\section*{Sputter-limited retained dose at very low energy}

\paragraph{Model and notation.}
A beam strikes the flat surface of an initially undoped solid at normal incidence. It carries a constant flux $J$ of dopant atoms, so the incident fluence after time $t$ is $\Phi=Jt$. The depth $x\ge 0$ is measured from the instantaneous surface. The dopant concentration is $c$, and the retained areal dose is $Q=\int_0^\infty c\,dx$. The premises are:
\begin{enumerate}
\item[(P1)] Per incident dopant atom, $Y>0$ host atoms are sputtered. Reflected dopant atoms count as incident.
\item[(P2)] A fraction $R<1$ of the dopant atoms is reflected. The rest stop at depths with probability density $p(x)$, normalised to one on $x\ge0$, with finite mean $d$.
\item[(P3)] $Y$, $R$ and $p$ do not change with fluence.
\item[(P4)] Implanted atoms take up no volume (no swelling), and the host keeps its uniform number density $N$.
\item[(P5)] A stopped atom stays fixed relative to the surrounding host (no diffusion, no recoil mixing) and leaves when the surface reaches it.
\end{enumerate}
Define
\begin{equation}\label{eq:defs}
S(x)=\int_x^\infty p(x')\,dx',\qquad
d=\int_0^\infty x\,p(x)\,dx,\qquad
r=\frac{1-R}{Y}.
\end{equation}
$S(x)$ is the fraction of stopped atoms deposited deeper than $x$. It is non-increasing, with $S(0)=1$ and $S(\infty)=0$. The mean $d$ refers to the atoms that stop in the solid, each taken at the moment it stops.

\subsection*{Problem 1. Profile under a receding surface}
Find the speed of the surface, set up the balance equation for $c$, and solve it.

\paragraph{Solution.}
Sputtering removes $YJ$ host atoms per unit area and time, and a layer of thickness $dx$ holds $N\,dx$ of them per unit area. The recession speed $v$ and the eroded thickness $s$ are therefore
\begin{equation}\label{eq:v}
v=\frac{YJ}{N},\qquad s=vt=\frac{Y\Phi}{N}.
\end{equation}
By (P5) the depth of a stopped atom obeys $dx/dt=-v$, so the dopant flux along $+x$ is $-vc$. The beam adds $(1-R)Jp(x)$ atoms per unit volume and time. Conservation of dopant gives
\begin{equation}\label{eq:pde}
\frac{\partial c}{\partial t}-v\frac{\partial c}{\partial x}=(1-R)J\,p(x),\qquad c=0\ \text{at}\ t=0 .
\end{equation}
Divide by $v$ and use $s$ in place of $t$: $\partial_s c-\partial_x c=Nr\,p(x)$. The characteristics are the lines $x+s=\text{const}$. They leave the solid at $x=0$, so no boundary condition is imposed there.

A layer now at depth $x$ started at depth $x+s$ and has collected dopant at every depth in between:
\begin{equation}\label{eq:c}
c(x,s)=Nr\int_x^{x+s}p(x')\,dx'=Nr\,\bigl[S(x)-S(x+s)\bigr].
\end{equation}
The flux enters through $\Phi=Jt$, so two beams of different flux give the same profile at equal fluence.

\subsection*{Problem 2. Retained dose and its limit}
Find $Q$ as a function of fluence. Show that it tends to a limit that depends on $p$ through its mean alone, and find the limiting profile.

\paragraph{Solution.}
Integrate \eqref{eq:c} over $x$. The second term gives the integral of $S$ from $s$ to infinity, which cancels that part of the first:
\begin{equation}\label{eq:Q}
Q=Nr\,G(s),\qquad G(s)=\int_0^s S(x)\,dx .
\end{equation}
Integration by parts, with $S'=-p$, gives
\begin{equation}\label{eq:parts}
G(s)=s\,S(s)+\int_0^s x\,p(x)\,dx .
\end{equation}
Since $sS(s)\le\int_s^\infty x\,p\,dx$ and $d$ is finite, the first term vanishes as $s\to\infty$. The second tends to $d$. Under (P1)--(P5) the retained dose thus saturates at
\begin{equation}\label{eq:Qinf}
\boxed{\,Q_\infty=\frac{N(1-R)\,d}{Y}\,}
\end{equation}
The same result follows from residence times. An atom stopped at depth $x$ stays for a time $x/v$. The steady inventory is the deposition rate times the mean stay, $(1-R)J\,d/v$, which equals \eqref{eq:Qinf}.

Because $0\le S\le1$, $G$ is non-decreasing and exceeds neither $s$ nor $d$. Hence
\begin{equation}\label{eq:bound}
Q\le(1-R)\min(\Phi,\Phi_c),\qquad \Phi_c=\frac{Nd}{Y}.
\end{equation}
The crossover fluence $\Phi_c$ erodes one mean depth, and $Q_\infty=(1-R)\Phi_c$.

For $s\to\infty$, \eqref{eq:c} becomes
\begin{equation}\label{eq:cinf}
c_\infty(x)=Nr\,S(x).
\end{equation}
This profile is largest at the surface, wherever $p$ peaks. Its surface value $Nr$ is independent of $p$. The dopant then leaves at the rate $v\,c_\infty(0)=(1-R)J$, equal to the rate of deposition.

\subsection*{Problem 3. Dose control}
Find the fraction of an added fluence that appears as added retained dose. Then find the first-order response of $Q$ to changes of $\Phi$, $Y$, $R$ and $d$, where a change of $d$ stretches $p$ at fixed shape.

\paragraph{Solution.}
From \eqref{eq:v}, \eqref{eq:c} and \eqref{eq:Q},
\begin{equation}\label{eq:slope}
\frac{dQ}{d\Phi}=(1-R)\,S(s)=(1-R)-\frac{Y}{N}\,c(0,s).
\end{equation}
The last form is deposition minus loss through the surface. Define the logarithmic sensitivity
\begin{equation}\label{eq:eta}
\eta=\frac{\partial\ln Q}{\partial\ln\Phi}=\frac{s\,S(s)}{G(s)} .
\end{equation}
As $S$ is non-increasing, $G(s)\ge sS(s)$, so $0\le\eta\le1$. For $s\to0$, $G/s\to1$ and $\eta\to1$. For $s\to\infty$, $sS\to0$ and $\eta\to0$.

At fixed shape, $S$ is a function of $x/d$. Then $G=d\,g(s/d)$ for some function $g$, and
\begin{equation}
Q=\frac{N(1-R)d}{Y}\;g\!\left(\frac{Y\Phi}{Nd}\right).
\end{equation}
The logarithmic derivative of $g$ with respect to its argument is $\eta$. Taking the differential of $\ln Q$ at fixed $N$,
\begin{equation}\label{eq:sens}
\frac{\delta Q}{Q}=\eta\,\frac{\delta\Phi}{\Phi}
+(1-\eta)\left(\frac{\delta d}{d}-\frac{\delta Y}{Y}\right)-\frac{\delta R}{1-R}.
\end{equation}
At small fluence the metered fluence and $R$ set the retained dose. In saturation a fluence error drops out, while relative errors in $d$ and $Y$ pass into $Q$ with full weight.

\subsection*{Problem 4. A profile with a closed solution}
Take the model deposition density
\begin{equation}\label{eq:p}
p(x)=\frac{\pi x}{2d^2}\exp\!\left(-\frac{\pi x^2}{4d^2}\right).
\end{equation}
Find $Q$, $\eta$ and the mean depth of the saturated profile.

\paragraph{Solution.}
Integration gives $S(x)=\exp(-\pi x^2/4d^2)$. Thus $S(0)=1$ and $\int_0^\infty S\,dx=d$, so $p$ is normalised and has mean $d$. With $\operatorname{erf}z=(2/\sqrt\pi)\int_0^z e^{-w^2}dw$, equations \eqref{eq:Q} and \eqref{eq:eta} give
\begin{equation}\label{eq:erf}
Q=Q_\infty\operatorname{erf}z,\qquad
\eta=\frac{2z\,e^{-z^2}}{\sqrt\pi\,\operatorname{erf}z},\qquad
z=\frac{\sqrt\pi\,s}{2d}=\frac{\sqrt\pi}{2}\,\frac{\Phi}{\Phi_c}.
\end{equation}
Expanding the error function,
\begin{equation}
Q=(1-R)\,\Phi\left[1-\frac{\pi}{12}\left(\frac{\Phi}{\Phi_c}\right)^2+\dots\right].
\end{equation}
The relative sputter loss starts at second order because this $p$ vanishes at the surface. The saturated profile \eqref{eq:cinf} is a half Gaussian with mean depth
\begin{equation}\label{eq:xbar}
\bar x_\infty=\frac{\int_0^\infty xS\,dx}{\int_0^\infty S\,dx}=\frac{2d}{\pi},
\end{equation}
shallower than the mean depth of deposition.

\subsection*{Problem 5. Molecular and cluster ions}
An ion of kinetic energy $E$ consists of atoms of masses $m_i$, of which $\nu$ are dopant atoms. Assume that it breaks up at the surface, that each fragment keeps the ion's velocity, and that the fragments sputter independently with atomic yields $Y_i(E_i)$. Find the $Y$ that belongs in \eqref{eq:Qinf}.

\paragraph{Solution.}
At a common velocity, kinetic energy is proportional to mass:
\begin{equation}\label{eq:Ei}
E_i=\frac{m_i}{M}\,E,\qquad M=\sum_i m_i .
\end{equation}
An ion fluence $\Phi_{\rm ion}$ delivers the dopant fluence $\Phi=\nu\Phi_{\rm ion}$ and removes $\Phi_{\rm ion}\sum_iY_i$ host atoms per unit area. By (P1),
\begin{equation}\label{eq:Ymol}
Y=\frac1\nu\sum_i Y_i(E_i),
\end{equation}
where the sum runs over all fragments, dopant or not. The quantities $R$ and $d$ are those of the dopant fragment at its own energy.

Compare with an atomic dopant beam of the same velocity, with yield $Y_D$ and the same $R$ and $d$:
\begin{equation}\label{eq:ratio}
\frac{Q_\infty^{\rm mol}}{Q_\infty^{\rm atom}}=\frac{\nu Y_D}{\sum_iY_i}\le1 .
\end{equation}
Under these premises a cluster made of dopant atoms alone has the same limit as the atomic beam. Each other fragment with a positive yield lowers the limit, since it erodes the surface and supplies no dopant.

\subsection*{Problem 6. Dopant of finite volume}
Replace (P4) by additive volumes: $1/N$ per host atom and $\omega/N$ per dopant atom, with $\omega\ge0$. The solid expands along the surface normal. Keep $Y$, $R$ and $p$ unchanged. Find the steady retained dose $Q_\omega$ and bound it in terms of $Q_\infty$.

\paragraph{Solution.}
Let $n(x)$ be the local host density. Filling of space requires $n+\omega c=N$. By (P5) both species move towards the surface with one local speed $u(x)$.

In the steady state the host flux is the same at every depth and equals the sputtered flux. The dopant flux through depth $x$ carries away all that is deposited below $x$. Hence
\begin{equation}
n\,u=YJ,\qquad c\,u=(1-R)J\,S(x).
\end{equation}
Division gives $c/n=rS$. Eliminating $n$,
\begin{equation}\label{eq:Qw}
c=\frac{NrS}{1+\omega rS},\qquad
Q_\omega=Nr\int_0^\infty\frac{S\,dx}{1+\omega rS}.
\end{equation}
The denominator lies between $1$ and $1+\omega r$, so for any $p$
\begin{equation}\label{eq:wbound}
\frac{Q_\infty}{1+\omega r}\le Q_\omega\le Q_\infty .
\end{equation}
Equation \eqref{eq:Qinf} is therefore an upper bound on the steady dose of this extended model, and is recovered as $\omega r\to0$.

For the density \eqref{eq:p}, $\int_0^\infty S^{k+1}dx=d/\sqrt{k+1}$. If $\omega r<1$, the geometric series of the integrand can be integrated term by term:
\begin{equation}\label{eq:series}
\frac{Q_\omega}{Q_\infty}=\sum_{k=0}^\infty\frac{(-\omega r)^k}{\sqrt{k+1}} .
\end{equation}

\subsection*{Problem 7. BF$_2^+$ at $1$~keV into silicon}
BF$_2^+$ ions of energy $E=1$~keV strike a model silicon target. The masses are $m_{\rm B}=11$~amu and $m_{\rm F}=19$~amu. The following are assumed parameters, and all results below are those of the model:
\begin{itemize}
\item host density $N=5.0 \times 10^{22}\ \mathrm{cm^{-3}}$;
\item for the boron fragment, $R=0.2$ and the density \eqref{eq:p} with $d=2$~nm;
\item fragment yields $Y_i=\kappa_i\bigl(\sqrt{E_i/E_{\rm th}}-1\bigr)$ above a common threshold $E_{\rm th}=25$~eV, with $\kappa_{\rm B}=0.1$ and $\kappa_{\rm F}=0.12$.
\end{itemize}
Fluorine is assumed to act through its yield $Y_{\rm F}$ and to take up no volume.

(a) Find $Y$. (b) Find the limiting boron dose and profile. (c) Tabulate the approach to saturation. (d) Find the fluences, if any, that leave retained doses of $5.0 \times 10^{15}\ \mathrm{cm^{-2}}$ and $1.0 \times 10^{16}\ \mathrm{cm^{-2}}$. (e) Find the steady dose for an assumed relative boron volume $\omega=0.5$.

\paragraph{Solution.}
(a) By \eqref{eq:Ei}, $E_{\rm B}=224$~eV and $E_{\rm F}=388$~eV, both above threshold. The yields are $Y_{\rm B}=0.200$ and $Y_{\rm F}=0.353$. With $\nu=1$, \eqref{eq:Ymol} gives
\begin{equation}
Y=Y_{\rm B}+2Y_{\rm F}=0.905 .
\end{equation}
The two fluorine atoms cause $78$\,\% of the erosion.

(b) Equations \eqref{eq:Qinf} and \eqref{eq:bound} give
\begin{equation}
Q_\infty=8.84 \times 10^{15}\ \mathrm{cm^{-2}},\qquad
\Phi_c=1.11 \times 10^{16}\ \mathrm{cm^{-2}} .
\end{equation}
At the saturated surface there are $r=0.884$ boron atoms per silicon atom, so $c_\infty(0)=4.42 \times 10^{22}\ \mathrm{cm^{-3}}$. By \eqref{eq:xbar} the retained boron has a mean depth of $1.27$~nm. By \eqref{eq:ratio}, leaving the fluorine out of $Y$ would raise $Q_\infty$ by a factor of $4.53$.

(c) From \eqref{eq:v} and \eqref{eq:erf}:
\begin{center}
\begin{tabular}{ccccc}
\hline
$\Phi$ (cm$^{-2}$) & $s$ (nm) & $Q$ (cm$^{-2}$) & $Q/\Phi$ & $\eta$\\
\hline
$1.0 \times 10^{15}$ & $0.181$ & $7.98 \times 10^{14}$ & $0.798$ & $0.996$\\
$5.0 \times 10^{15}$ & $0.905$ & $3.80 \times 10^{15}$ & $0.759$ & $0.897$\\
$1.0 \times 10^{16}$ & $1.81$ & $6.57 \times 10^{15}$ & $0.657$ & $0.640$\\
$3.0 \times 10^{16}$ & $5.43$ & $8.84 \times 10^{15}$ & $0.295$ & $0.008$\\
\hline
\end{tabular}
\end{center}
At the lowest fluence the reflection loss $R\Phi$ exceeds the sputter loss $(1-R)\Phi-Q$. At the highest the order is reversed, and $Q$ is within one per cent of $Q_\infty$.

The plot below shows the retained dose \eqref{eq:erf} against fluence for $Y=0.905$, $R=0.2$ and $d=2$~nm, with the tabulated values and the bound \eqref{eq:bound}. The dose first follows the line $(1-R)\Phi$, set by reflection alone, and then levels off at the sputter limit $Q_\infty=8.84 \times 10^{15}\ \mathrm{cm^{-2}}$. It lies furthest below the bound at the crossover fluence $\Phi_c$, where the two asymptotes meet and $Q$ has reached $79$\,\% of $Q_\infty$.

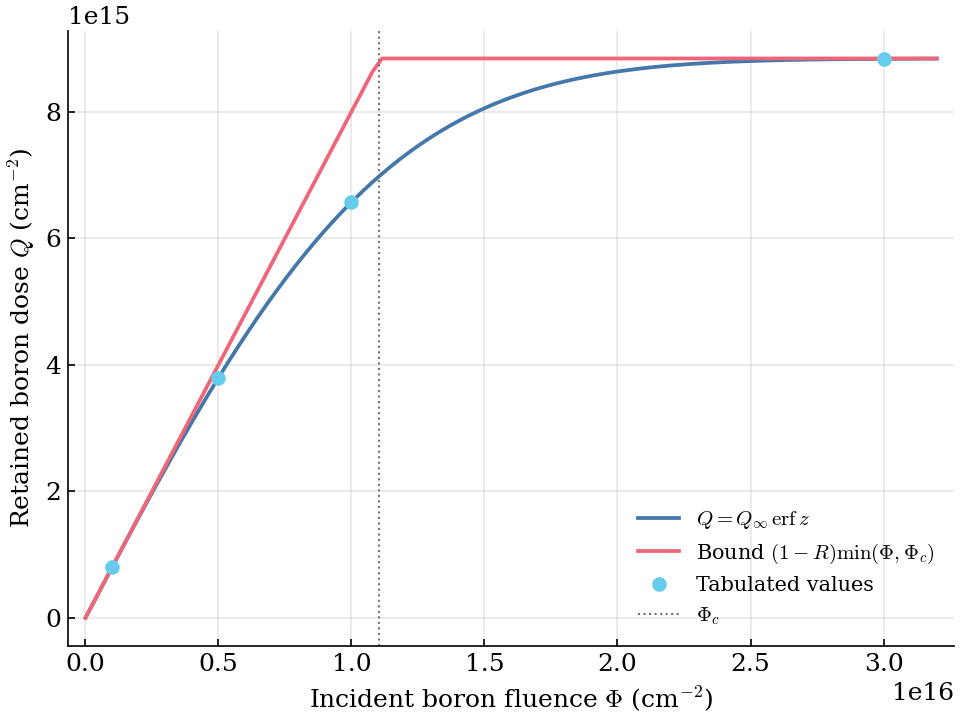

(d) For the lower target, $\operatorname{erf}z=0.566$ has the root $z=0.553$. The required fluence is
\begin{equation}
\Phi=\frac{2z}{\sqrt\pi}\,\Phi_c=6.89 \times 10^{15}\ \mathrm{cm^{-2}},
\end{equation}
and it erodes $1.25$~nm of the host. Here $\eta=0.81$. By \eqref{eq:sens}, a relative fluence error enters $Q$ with this weight, and a relative error in $Y$ enters with weight $-0.19$. The higher target exceeds $Q_\infty$, so by \eqref{eq:bound} no fluence reaches it.

(e) Here $\omega r=0.442<1$, so \eqref{eq:series} applies and gives $Q_\omega/Q_\infty=0.769$. The steady boron dose is then $Q_\omega=6.80 \times 10^{15}\ \mathrm{cm^{-2}}$. In agreement with \eqref{eq:wbound}, it lies between $6.13 \times 10^{15}\ \mathrm{cm^{-2}}$ and the sputter limit $N(1-R)d/Y=8.84 \times 10^{15}\ \mathrm{cm^{-2}}$.